# Filling of the second subband in a single-valley model layer

## Statement

**Premises.** Electrons of charge $-e$ ($e>0$) occupy a model layer at $T=0$. A hard wall lies at $z=0$, and the potential energy for $z>0$ is $eFz$. The field is $F=f e N_s/\epsilon$, with sheet density $N_s$, permittivity $\epsilon$ and a constant $f$. Each valley has mass $m_z$ along $z$ and in-plane density-of-states mass $m_d$, both independent of density. Spin degeneracy is 2. The model has $g_v$ equivalent valleys and no others; here $g_v=1$.

**Threshold.** The second subband starts to fill at

$$N_c=\left[\frac{g_v m_d\,a_{21}}{\pi\hbar^2}\right]^3\frac{\hbar^2}{2m_z}\left(\frac{f e^2}{\epsilon}\right)^2,\qquad a_{21}=a_2-a_1 ,$$

where $\mathrm{Ai}(-a_i)=0$, so $a_1=$ 2.338 and $a_2=$ 4.088.

**Inverse problem.** Find $m_d$, $m_z$ and $f$ from the following data, which are made for the exercise and rounded. The level spacing $\Delta_1=E_2-E_1$ is taken at a density $N_1$ below threshold. Gates then add a small uniform field at fixed density, positive when it presses electrons towards the wall. The resulting slope defines the length $L=e^{-1}\,d\Delta/dF$ at $N_1$.

| Datum | Value | Standard uncertainty | Unit |
|---|---|---|---|
| $N_c$ | 6.7 × 10¹² | 0.1 × 10¹² | cm⁻² |
| $N_1$ | 4.00 × 10¹² | 0.04 × 10¹² | cm⁻² |
| $\Delta_1$ | 59.7 | 0.6 | meV |
| $L$ | 1.29 | 0.02 | nm |

The four errors are independent. The relative permittivity of the model is set to 11.7, the compiled value for silicon at 300 K (Ioffe Institute), and is held fixed.

**Solution.**

$$m_d=\frac{\pi\hbar^2N_c^{1/3}N_1^{2/3}}{g_v\Delta_1},\qquad f=\frac{2\epsilon\Delta_1}{3e^2N_1L},\qquad m_z=\frac{2a_{21}^3\hbar^2}{9L^2\Delta_1}.$$

## Proof of the threshold

The bound states obey

$$-\frac{\hbar^2}{2m_z}\psi''+eFz\,\psi=E\psi,\qquad \psi(0)=0,\quad \psi(\infty)=0 .$$

With $\ell=(\hbar^2/2m_zeF)^{1/3}$, the decaying solution is $\mathrm{Ai}(z/\ell-E/eF\ell)$. The wall condition gives $E_i=a_ieF\ell$, hence

$$\Delta(F)=a_{21}\left(\frac{\hbar^2}{2m_z}\right)^{1/3}(eF)^{2/3}.$$

While one subband is occupied, counting states in the plane gives

$$E_F-E_1=\frac{\pi\hbar^2N_s}{g_vm_d}.$$

This grows as $N_s$, whereas $\Delta$ grows as $N_s^{2/3}$. Their ratio is therefore $(N_s/N_c)^{1/3}$, which reaches 1 once, at $N_s=N_c$. Equating the two energies, dividing by $N_c^{2/3}$ and cubing gives the stated threshold.

## Proof of the inversion

1. **In-plane mass.** Since $\Delta\propto N_s^{2/3}$, the spacing at threshold is $\Delta_c=\Delta_1(N_c/N_1)^{2/3}$. Setting it equal to $\pi\hbar^2N_c/(g_vm_d)$ gives $m_d$.
2. **Field factor.** Differentiating $\Delta(F)$ at fixed density gives $L=2\Delta_1/(3eF_1)$, so $eF_1=2\Delta_1/(3L)$. Inserting $F_1=feN_1/\epsilon$ gives $f$.
3. **Mass along $z$.** Cubing $\Delta(F_1)$ gives $m_z=a_{21}^3\hbar^2(eF_1)^2/(2\Delta_1^3)$. Inserting $eF_1$ from step 2 gives $m_z$.

## Propagation of errors

Let $r_c,r_1,r_\Delta,r_L$ be the relative uncertainties of $N_c,N_1,\Delta_1,L$. To first order, the logarithms of the solution give

$$\delta\ln m_d=\tfrac13\delta\ln N_c+\tfrac23\delta\ln N_1-\delta\ln\Delta_1,$$
$$\delta\ln f=\delta\ln\Delta_1-\delta\ln N_1-\delta\ln L,$$
$$\delta\ln m_z=-\delta\ln\Delta_1-2\,\delta\ln L .$$

Independence removes the cross terms between different data:

$$r_{m_d}^2=\tfrac19r_c^2+\tfrac49r_1^2+r_\Delta^2,\quad r_f^2=r_\Delta^2+r_1^2+r_L^2,\quad r_{m_z}^2=r_\Delta^2+4r_L^2 .$$

## Inferred values

With $m_0$ the free-electron mass, the model parameters are:

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $m_d/m_0$ | 0.1905 | 0.0025 |
| $f$ | 0.499 | 0.010 |
| $m_z/m_0$ | 0.913 | 0.030 |

The slope contributes more to the variance of $m_z$ than the spacing does.

The inferred parameters share data, so their errors are correlated. In the threshold formula, $\ln N_c$ varies as $3\ln m_d+2\ln f-\ln m_z$. Inserting the three error equations leaves $\delta\ln N_c$ alone, so the recovered threshold has a relative uncertainty of 1.5 %. Dropping the covariances would give 6.6 % instead.

At threshold the Fermi energy lies $\Delta_c=$ 84.2 meV above $E_1$.

The straight line, the one-subband Fermi energy $\pi\hbar^2N_s/(g_vm_d)$ measured from $E_1$, meets the curve of the spacing $\Delta$ from below at $N_c=$ 6.7 × 10¹² cm⁻². Both are plotted against $N_s$ for $g_v=1$, with $m_d$, $m_z$ and $f$ fixed at their inferred values. Beyond the crossing the line only continues the one-subband formula, since the second subband is then occupied too.

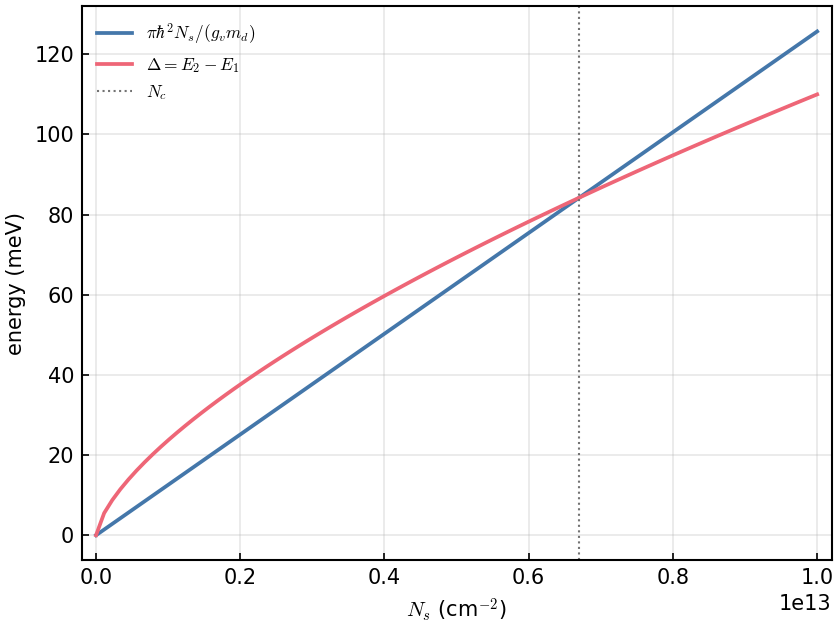

